\section*{Appendix: Single scattering and the suppression law for recess differences}

\subsection*{Model and linear response}

Light of vacuum wavelength $\lambda$ and time dependence $e^{-i\omega t}$ travels along $+z$ in an unbounded, lossless host of index $n_h$, with wavenumber $\kappa=2\pi n_h/\lambda$. It falls normally on $N$ equal sheets of thickness $d<L$, centred at $z_j=jL$ with $j=0,\dots,N-1$. Each sheet consists of lines of real index $n_s$ that fill a fraction $f_j$ of the lateral pitch, with host material between them. The electric field $\psi$ lies along the lines, and the model replaces each sheet by its laterally averaged permittivity $n_h^2+f_j\Delta\varepsilon$, where $\Delta\varepsilon=n_s^2-n_h^2$. Then
\begin{equation}
\psi''+\kappa^2\psi=-2\kappa\gamma(z)\psi,
\qquad
g_j=\frac{\kappa d\,f_j\Delta\varepsilon}{2n_h^2},
\label{eq:wave}
\end{equation}
with $\gamma=g_j/d$ inside sheet $j$ and $\gamma=0$ elsewhere. In front of the stack $\psi=e^{i\kappa z}+re^{-i\kappa z}$, which defines the reflection amplitude $r$. The vertical wavevector transfer is $q=2\kappa$, and we take $0<qL<2\pi$.

The nominal sheets share the values $f$ and $g$. A change of lateral recess changes $f_j$, and hence $g_j$, in proportion. The binomial pattern of order $k$, with $1\le k\le N-1$, is
\begin{equation}
g_j=g+\delta\,c_j,
\qquad
c_j=(-1)^j\binom{k}{j},
\end{equation}
where $c_j=0$ for $j>k$.

Let $\psi$ be the nominal field, and let $\tilde\psi$ belong to $\gamma+\Delta\gamma$ and have reflection amplitude $r+\Delta r$. By Eq.~\eqref{eq:wave}, the Wronskian $\psi\tilde\psi'-\psi'\tilde\psi$ has derivative $-2\kappa\,\Delta\gamma\,\psi\tilde\psi$. It equals $-2i\kappa\,\Delta r$ in front of the stack and vanishes behind it, so $\Delta r=i\int\Delta\gamma\,\psi\tilde\psi\,dz$. To first order in $\delta$,
\begin{equation}
\Delta r=i\delta\,S_k,
\qquad
S_k=\sum_j c_j\langle\psi^2\rangle_j,
\label{eq:response}
\end{equation}
where $\langle\cdot\rangle_j$ is the average over the thickness of sheet $j$. No expansion in $g$ has been made so far.

\subsection*{Where single scattering enters}

The weak-scattering assumption replaces $\psi$ in Eq.~\eqref{eq:response} by the incident wave $e^{i\kappa z}$. With
\begin{equation}
w=e^{iqL},\qquad x=\frac{qd}{2},\qquad s=\frac{\sin x}{x},
\end{equation}
the weights become the geometric sequence $\langle\psi^2\rangle_j=sw^j$. The binomial theorem gives
\begin{equation}
S_k^{(0)}=s(1-w)^k,
\qquad
\bigl|S_k^{(0)}\bigr|=s\,\bigl|2\sin(qL/2)\bigr|^k .
\label{eq:law}
\end{equation}
For $qL\ll1$ and fixed $\delta$, each further order therefore costs one factor of $qL$. The assumption enters by giving every sheet the same illumination, apart from the propagation phase in the host.

\subsection*{The first correction}

With the outgoing Green function, Eq.~\eqref{eq:wave} becomes
\begin{equation}
\psi(z)=e^{i\kappa z}+i\int e^{i\kappa|z-z'|}\gamma(z')\psi(z')\,dz' .
\end{equation}
Iterating once and squaring gives
\begin{equation}
\psi^2=e^{iqz}+2i\left[e^{iqz}\int_{-\infty}^{z}\gamma(z')\,dz'
+\int_z^{\infty}\gamma(z')e^{iqz'}\,dz'\right]+O(g^2).
\label{eq:square}
\end{equation}
The first integral is the phase delay in the material in front of $z$, and the second is the reflection from the material behind it.

Average the bracket over sheet $j$. The $j$ sheets in front contribute $gs\,jw^j$, and those behind contribute $gs\sum_{l>j}w^l$. For sheet $j$ itself, exchanging the order of integration shows that the two terms are equal. Their sum is
\begin{equation}
2gw^j\int_{-1/2}^{1/2}\left(v+\tfrac12\right)e^{2ixv}\,dv=gsw^j(1+ib),
\qquad
b=\frac1x-\cot x .
\end{equation}
Summing the geometric series, we obtain
\begin{equation}
\langle\psi^2\rangle_j=sw^j+2igs\left[(j+ib)w^j+\frac{w^j-w^N}{1-w}\right]+O(g^2).
\end{equation}
The term in $w^N$ drops out of $S_k$ because $\sum_jc_j=0$. Differentiating the binomial theorem gives $\sum_jc_jjw^j=-kw(1-w)^{k-1}$, so that
\begin{equation}
\frac{S_k}{S_k^{(0)}}=1+2ig\left[\frac{1-kw}{1-w}+ib\right]+O(g^2).
\end{equation}
Finally, $1/(1-w)=\tfrac12+\tfrac i2\cot(qL/2)$ separates the real and imaginary parts:
\begin{equation}
\frac{S_k}{S_k^{(0)}}=1+a_k+i\phi_k+O(g^2),
\qquad
a_k=g\left[(k-1)\cot\frac{qL}{2}-2b\right],
\qquad
\phi_k=(k+1)g .
\label{eq:correction}
\end{equation}
To first order in $g$, $a_k$ is the relative change of the modulus and $\phi_k$ is the phase shift. Neither depends on $N$.

To the same order, the step between successive patterns is
\begin{equation}
\left|\frac{S_{k+1}}{S_k}\right|=2\sin\left(\frac{qL}{2}+g\right),
\label{eq:step}
\end{equation}
so $qL$ is increased by the round-trip delay $2g$ of one sheet. In terms of the mean relative permittivity excess $\eta=fd\,\Delta\varepsilon/(Ln_h^2)$, the sheet strength is $g=\eta qL/4$. As $qL\to0$ at fixed $\eta$ and $d/L$, we find $a_k\to(k-1)\eta/2$ and $\phi_k\to0$. The first correction thus rescales the coefficient of $(qL)^k$ and leaves the power unchanged.

\subsection*{Size for three polymer layers}

Take a model resist stack of three polymer layers with $L=$ 60 nm at $\lambda=$ 633 nm. We assume $n_h=$ 1.50, $n_s=$ 1.55, $d=$ 30 nm and $f=$ 0.5, so the following numbers are the model's. They give $g=$ 0.00757 and $qL=$ 1.79. The step in Eq.~\eqref{eq:law} is 1.558, which exceeds unity: this stack lies outside the regime $qL\ll1$, and at equal $\delta$ the pattern $(1,-2,1)$ gives a larger signal than $(1,-1,0)$.

The orders reverse their ranking at $qL=\pi/3$, where the curves of $|S_k^{(0)}|/s$ against $qL$, drawn from Eq.~\eqref{eq:law} for $k=1$, 2 and 3, all pass through unity. Well below this point they fall as $(qL)^k$, whereas between $\pi/3$ and $5\pi/3$ each further order increases the signal, by a factor of 2 at $qL=\pi$. The polymer stack, marked at $qL=$ 1.79, lies inside this range of enhancement.

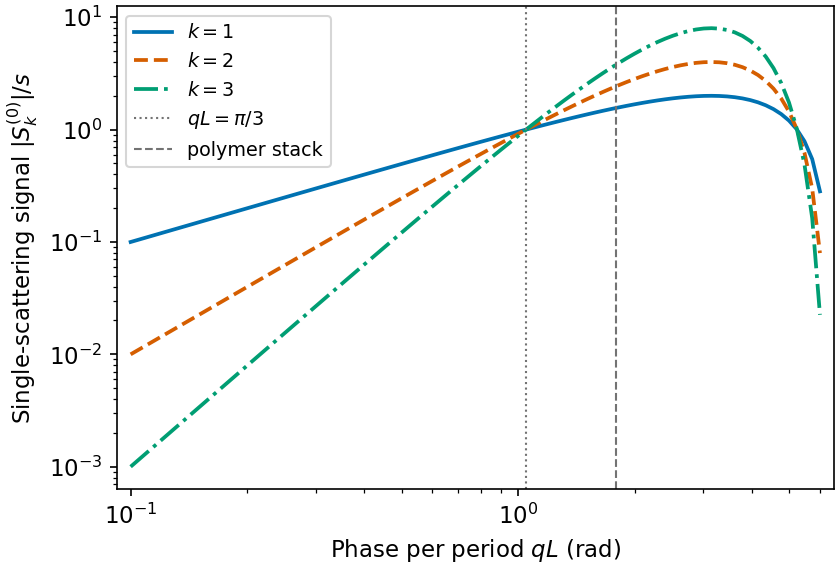

The table compares Eq.~\eqref{eq:correction} with the full solution of Eq.~\eqref{eq:wave}, obtained by matching $\psi$ and $\psi'$ at the six interfaces and differentiating $r$ with respect to $\delta$.

\begin{center}
\begin{tabular}{ccccc}
\hline
 & \multicolumn{2}{c}{Change of modulus (\%)} & \multicolumn{2}{c}{Phase shift (rad)} \\
$k$ & first order & full & first order & full \\
\hline
1 & -0.228 & -0.229 & 0.0151 & 0.0150 \\
2 & 0.380 & 0.376 & 0.0227 & 0.0226 \\
\hline
\end{tabular}
\end{center}

Each first-order value differs from the full one by less than $6g^2$. For both patterns the phase shift is the larger part of the correction, and the modulus changes by less than 1\%. By Eq.~\eqref{eq:step}, multiple scattering raises the ratio $|S_2/S_1|$ from 1.558 to 1.568, an increase of 0.61\%.